# Maximum spreading of a spray droplet on a hot chip: a wrong attempt and its repair

## System and premises

A drop of diameter $D_0$ hits a bare die at normal incidence with speed $V$ and spreads to a disc of diameter $D_m$. Wanted: $\xi = D_m/D_0$.

Liquid: density $\rho$, viscosity $\mu$, surface tension $\sigma$. Advancing contact angle: $\beta$.

Premises:

- The liquid wets the die, the drop stays in one piece, and no mass evaporates during spreading.
- At maximum spread the liquid is at rest, in a flat disc of height $h$. The area of its side is left out.
- Gravity is left out.
- Young's equation is applied with the advancing angle: $\sigma_{SV}-\sigma_{SL}=\sigma\cos\beta$.
- Viscous loss occurs in a layer of thickness $\delta = 2\sqrt{\mu D_0/(\rho V)}$ at shear rate $V/\delta$. It is counted over the final footprint for the whole spreading time $t_m$.
- The disc is fed at speed $V$ through a column of diameter $D_0/2$.

Setting: $D_0 =$ 50 µm, $V =$ 8 m/s. The liquid is a model dielectric coolant with assumed $\rho =$ 1700 kg/m³, $\sigma =$ 10 mN/m, $\mu =$ 0.6 mPa s and $\beta =$ 10°. All results below are those of this model.

## Wrong attempt (the answer is wrong)

**W1.** Energy balance, initial kinetic and surface energy on the left, final surface energy and viscous loss on the right:

$$\frac{\pi}{12}\rho V^2D_0^3+\pi D_0^2\sigma=\frac{\pi}{4}D_m^2\sigma(1-\cos\beta)+\frac{\pi}{3}D_m^2\sqrt{\mu\rho V^3D_0}$$

**W2.** Divide by $\pi D_0^2\sigma/12$:

$$\frac{\rho V^2D_0}{\sigma}+12=\xi^2\left[3(1-\cos\beta)+\frac{4\sqrt{\mu\rho V^3D_0}}{\sigma}\right]$$

**W3.** Introduce the groups, with $R_0=D_0/2$:

$$We=\frac{\rho V^2D_0}{\sigma},\qquad Re_R=\frac{\rho VR_0}{\mu}$$

**W4.** Rewrite the viscous term:

$$\frac{\sqrt{\mu\rho V^3D_0}}{\sigma}=\frac{We}{\sqrt{Re_R}}$$

**W5.** Solve for the ratio:

$$\xi_{\text{wrong}}=\sqrt{\frac{We+12}{3(1-\cos\beta)+4We/\sqrt{Re_R}}}$$

Numbers: $We =$ 544, $Re_R =$ 567, hence $\xi_{\text{wrong}} =$ 2.47 and $D_m =$ 123 µm. **This answer is wrong.**

## Symptom

Put the wrong $D_m$ back into W1, which contains no dimensionless group.

- Left side: 3.64 nJ.
- Right side: 2.57 nJ.

The balance does not close: 29.3 % of the initial energy is missing. Yet $\xi_{\text{wrong}}$ was meant to solve this very balance, so the fault lies between W1 and W5.

The limit $\mu\to0$ at fixed $\beta>0$ does not reveal it. The viscous term then vanishes with either Reynolds number, and both versions give $\sqrt{(We+12)/[3(1-\cos\beta)]}$.

## Faulty line

**W4.** The Weber number is built on the diameter, the Reynolds number on the radius. Inserting the definitions of W3 gives

$$\frac{We}{\sqrt{Re_R}}=\frac{\rho V^2D_0}{\sigma}\sqrt{\frac{2\mu}{\rho VD_0}}=\sqrt2\,\frac{\sqrt{\mu\rho V^3D_0}}{\sigma}$$

W4 therefore makes the viscous term too large by $\sqrt2$. W3 is a permissible pair of definitions, but it requires $We/\sqrt{2Re_R}$ in W4.

## Mended derivation

Convention: both groups use the diameter,

$$We=\frac{\rho V^2D_0}{\sigma},\qquad Re=\frac{\rho VD_0}{\mu}$$

**1. Initial energy.** A sphere of volume $\pi D_0^3/6$ and area $\pi D_0^2$ has

$$E_0=\frac{\pi}{12}\rho V^2D_0^3+\pi D_0^2\sigma$$

The dry die is the zero of solid surface energy.

**2. Final surface energy.** The disc has a free top, and its base replaces dry solid by wetted solid:

$$E_s=\frac{\pi}{4}D_m^2(\sigma+\sigma_{SL}-\sigma_{SV})=\frac{\pi}{4}D_m^2\sigma(1-\cos\beta)$$

**3. Spreading time.** Drop volume divided by feed rate:

$$t_m=\frac{\pi D_0^3/6}{V\,\pi(D_0/2)^2/4}=\frac{8D_0}{3V}$$

**4. Viscous loss.** Dissipation per volume and time, times layer volume, times duration:

$$W=\mu\left(\frac{V}{\delta}\right)^2\cdot\frac{\pi}{4}D_m^2\delta\cdot\frac{8D_0}{3V}=\frac{2\pi}{3}\,\frac{\mu VD_0D_m^2}{\delta}$$

In the diameter convention $\delta=2D_0/\sqrt{Re}$ and $\mu=\rho VD_0/Re$, so

$$W=\frac{\pi}{3}\,\frac{\rho V^2D_0D_m^2}{\sqrt{Re}}$$

**5. Balance.** Set $E_0=E_s+W$ and divide by $\pi D_0^2\sigma/12$:

$$We+12=\xi^2\left[3(1-\cos\beta)+\frac{4We}{\sqrt{Re}}\right]$$

**6. Result.**

$$\boxed{\xi=\frac{D_m}{D_0}=\sqrt{\frac{We+12}{3(1-\cos\beta)+4We/\sqrt{Re}}}}$$

Numbers: $Re =$ 1130, $\xi =$ 2.93, $D_m =$ 147 µm, reached after $t_m =$ 16.7 µs.

**7. Check of the layer.** Volume conservation, $\pi D_m^2h/4=\pi D_0^3/6$, gives

$$h=\frac{2D_0}{3\xi^2}$$

Here $h =$ 3.88 µm and $\delta =$ 2.97 µm. The layer fits inside the disc, as the loss term requires.

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Reynolds number used | 567 | 1130 |
| $D_m/D_0$ | 2.47 | 2.93 |
| $D_m$ (µm) | 123 | 147 |
| Footprint $\pi D_m^2/4$ (µm²) | 1.19 × 10⁴ | 1.69 × 10⁴ |

The slip makes the diameter too small by 15.9 % and the wetted footprint too small by 29.3 %.

With $s=3(1-\cos\beta)$ and $v=4We/\sqrt{Re}$,

$$\left(\frac{\xi_{\text{wrong}}}{\xi}\right)^2=\frac{s+v}{s+\sqrt2\,v}$$

For $s,v>0$ this lies between $1/\sqrt2$ and 1, and it tends to $1/\sqrt2$ as $v/s\to\infty$. Here $s =$ 0.0456 and $v =$ 64.6; the ratio is 0.7073, against a limit of 0.7071.

Consequence for spray planning: the number of non-overlapping footprints that add up to a given wetted area scales as $1/D_m^2$. The wrong ratio overstates that number by a factor of 1.41.

**The reverse mix.** Put the radius into the Weber number and keep the diameter in the Reynolds number. The boxed formula then receives $We/2$ in both places and returns 2.96, too large by 1.04 %. The halved Weber number enters numerator and denominator alike, so most of the slip cancels in this setting. Comparing the two sides of W1 exposes this version too: the right side exceeds the left by 2.09 %.

The plot below shows the three versions of $D_m/D_0$ against impact speed, with $D_0 =$ 50 µm, the liquid properties and $\beta =$ 10° held fixed. The wrong ratio stays well below the mended one over the whole range, whereas the reverse mix lies visibly too high at low speed and closes in on the mended curve as $V$ grows.

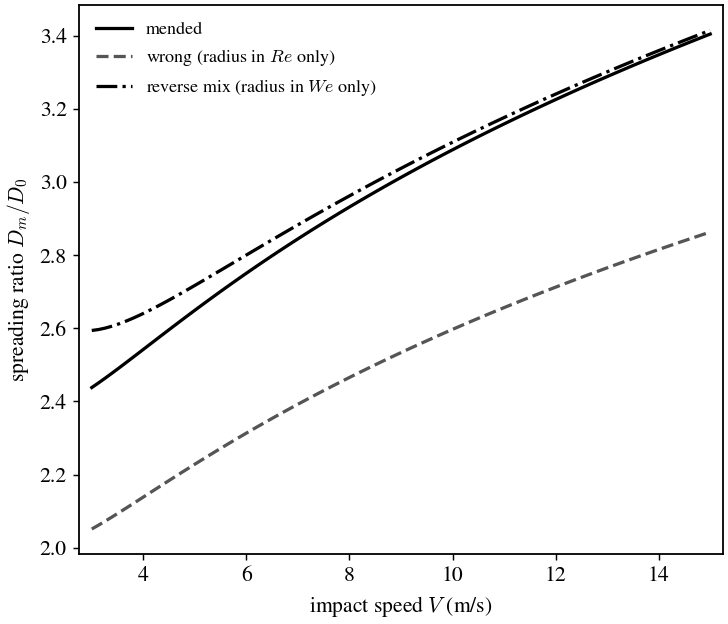

